## Pulse accumulation and the response of a thermoreflectance signal

A pump pulse train of rate $f_s=1/T$ heats a metal film on an oxide. A probe pulse follows each pump pulse after a delay $\tau$, with $0<\tau<T$, and reads the surface temperature. The pump fluence is modulated at angular frequency $\omega_0$, and a lock-in amplifier returns the component of the probe signal at $\omega_0$.

**Conventions.** Time dependence is $e^{+i\omega t}$, and $\omega_s=2\pi/T$. The modulated part of the absorbed fluence is the real part of $Fe^{i\omega_0 t}$, sampled at the pump times $t=nT$. The lock-in output $Z=X+iY$ is defined so that the detected component is $\mathrm{Re}(Ze^{i\omega_0t})$. The thermal response is linear and time-invariant, with impulse response $h(t)$ per unit fluence, $h=0$ for $t<0$, and

$$H(\omega)=\int_0^\infty h(t)e^{-i\omega t}\,dt .$$

Pulses are treated as instantaneous, and $2\omega_0$ is not a multiple of $\omega_s$. The latter condition keeps the steady heating and the conjugate component out of the lock-in output.

### The accumulation formula

The probe pulse at $t_k=kT+\tau$ sees all earlier pump pulses. With $q=k-n\ge 0$, the complex temperature is

$$\theta(t_k)=F\sum_{q=0}^{\infty}h(qT+\tau)\,e^{i\omega_0(k-q)T}.$$

Let $B$ convert temperature to detected signal per probe pulse. Multiplying by $e^{-i\omega_0t_k}$ removes the dependence on $k$, and averaging over time gives

$$Z(\tau)=\frac{BF}{T}\,G(\tau),\qquad G(\tau)=\sum_{q=0}^{\infty}h(qT+\tau)\,e^{-i\omega_0(qT+\tau)} .$$

Extended periodically in $\tau$, $G$ has the Fourier coefficients

$$\frac1T\int_0^T G(\tau)e^{-im\omega_s\tau}d\tau=\frac1T\int_0^\infty h(t)e^{-i(\omega_0+m\omega_s)t}dt=\frac{H(\omega_0+m\omega_s)}{T},$$

because $e^{-im\omega_s qT}=1$ joins the intervals into one integral. Therefore

$$\boxed{Z(\tau)=\frac{BF}{T^2}\sum_{m=-\infty}^{\infty}H(\omega_0+m\omega_s)\,e^{im\omega_s\tau}}$$

where the sum is the limit of symmetric partial sums.

Two features of the signal follow.

- The average of $Z$ over one period of delay is its $m=0$ term. The mean out-of-phase signal is $\bar Y=BF\,\mathrm{Im}\,H(\omega_0)/T^2$.
- The two time sums at the ends of the period differ by their first term, so $G(0^+)-G(T^-)=h(0^+)$. This is real. The in-phase signal steps by $\Delta X=BF\,h(0^+)/T$ when the probe crosses the pump pulse, and the out-of-phase signal has no step.

Their ratio $\rho=-\Delta X/\bar Y$ is free of $B$ and $F$.

### A film on oxide

The model film is isothermal through its thickness $d$ and has areal heat capacity $C_f=c_fd$. It is in perfect contact with a semi-infinite oxide of conductivity $k$ and volumetric heat capacity $c$, and heat flows along the surface normal. In the oxide, $k\theta''=i\omega c\,\theta$ has the decaying solution $e^{-z\sqrt{i\omega c/k}}$, which draws the flux $\sqrt{i\omega kc}\,\theta(0)$ from the film. The heat balance of the film gives

$$H(\omega)=\frac{1}{i\omega C_f+\sqrt{i\omega kc}},\qquad h(t)=\frac{1}{C_f}\,e^{t/t_f}\,\mathrm{erfc}\sqrt{t/t_f},\qquad t_f=\frac{C_f^2}{kc},$$

with the root of positive real part. Hence $h(0^+)=1/C_f$. Setting $u=\sqrt{\omega_0t_f}$ and taking the imaginary part,

$$-C_f\,\mathrm{Im}\,H(\omega_0)=\frac{1}{\omega_0}\,\frac{u^2+u/\sqrt2}{1+\sqrt2\,u+u^2},$$

so that

$$\rho=\omega_0T\,P(u),\qquad P(u)=\frac{1+\sqrt2\,u+u^2}{u^2+u/\sqrt2}.$$

### Question

The reference case has a repetition rate of 80 MHz and a modulation frequency of 1 MHz. The assumed model parameters are $d=$ 80 nm, $c_f=$ 2.4 J/(cm³ K), $k=$ 1.4 W/(m K) and $c=$ 1.6 J/(cm³ K). How does $\rho$ respond to each of these changes, with everything else held fixed?

1. The modulation frequency is raised to 2 MHz.
2. The oxide conductivity is halved.
3. The film thickness is doubled.
4. The repetition rate is lowered to 40 MHz at the same fluence per pulse.
5. The film thickness is doubled and the oxide conductivity is multiplied by 4.

### Prediction by reasoning

Two derivatives settle the signs and bound the sizes:

$$\frac{dP}{du}=-\frac{1/\sqrt2+2u+u^2/\sqrt2}{(u^2+u/\sqrt2)^2}<0,\qquad \frac{d(uP)}{du}=\frac{u(u+\sqrt2)}{(u+1/\sqrt2)^2}>0 .$$

Thus $P$ falls as $u$ grows, but more slowly than $1/u$. If $u$ is multiplied by $a>1$, then $P$ is multiplied by a factor between $1/a$ and 1.

**Change 1: $\rho$ rises.** The step $\Delta X$ does not depend on $\omega_0$. The prefactor $\omega_0T$ doubles, while $u$ grows by $\sqrt2$ and lowers $P$ by a factor between $1/\sqrt2$ and 1. The net factor lies between $\sqrt2$ and 2, so the mean out-of-phase signal shrinks.

**Change 2: $\rho$ falls.** The step is again unchanged, since $h(0^+)$ contains no oxide property. The time $t_f$ doubles, so $u$ grows by $\sqrt2$ and the factor lies between $1/\sqrt2$ and 1. Heat leaves the film more slowly, and the accumulated out-of-phase signal grows. The values of $u$ in changes 1 and 2 coincide, so the factor of change 1 is twice that of change 2.

**Change 3: $\rho$ falls.** Doubling $C_f$ doubles $u$, and the factor lies between $1/2$ and 1. The step itself is halved. Because $\rho$ falls by less than half, the mean out-of-phase signal must shrink too.

**Change 4: $\rho$ doubles.** The value of $u$ does not contain $T$. The step scales as $1/T$ and the mean out-of-phase signal as $1/T^2$. Doubling $T$ halves the first and quarters the second.

**Change 5: $\rho$ stays the same.** Both $C_f^2$ and $kc$ grow by 4, so $t_f$, $u$ and $\rho$ keep their values. The step and the mean out-of-phase signal are both halved.

### Prediction by calculation

For the reference case $t_f=$ 16.5 ns, the pulse period is 12.5 ns, and $u=$ 0.322. This gives $\rho=$ 0.370. The changed cases follow from the same formula.

| Change | $u$ | $\rho$ | Factor in $\rho$ | Predicted factor |
|---|---|---|---|---|
| 1. Modulation frequency doubled | 0.455 | 0.550 | 1.49 | between $\sqrt2$ and 2 |
| 2. Oxide conductivity halved | 0.455 | 0.275 | 0.743 | between $1/\sqrt2$ and 1 |
| 3. Film thickness doubled | 0.643 | 0.210 | 0.568 | between $1/2$ and 1 |
| 4. Repetition rate halved | 0.322 | 0.740 | 2 | 2 |
| 5. Thickness times 2, conductivity times 4 | 0.322 | 0.370 | 1 | 1 |

Each calculated factor agrees with its prediction. The fifth case also shows what $\rho$ can determine: at known $\omega_0$ and $T$ it fixes $u$, and hence the combination $C_f^2/(kc)$. Finding $k$ from it requires separate values of $C_f$ and $c$. These results hold for the stated model: linear response, instantaneous pulses, an isothermal film in perfect contact, and one-dimensional flow into a semi-infinite oxide.

The plot below shows $\rho$ against the oxide conductivity for the reference case and for changes 1, 3 and 4 made one at a time, with all other parameters at their reference values. At the reference conductivity of 1.4 W/(m K), a higher modulation frequency or a lower repetition rate raises $\rho$, and a thicker film lowers it; every curve falls as the conductivity is reduced. The curve of the doubled film thickness returns to the reference value $\rho=$ 0.370 at 5.6 W/(m K), which is change 5.

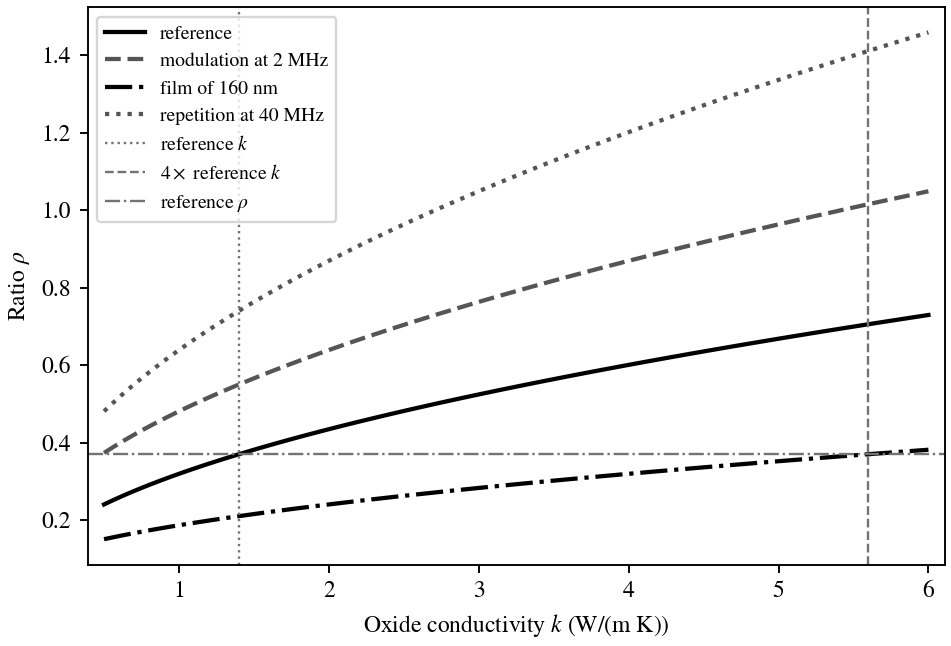

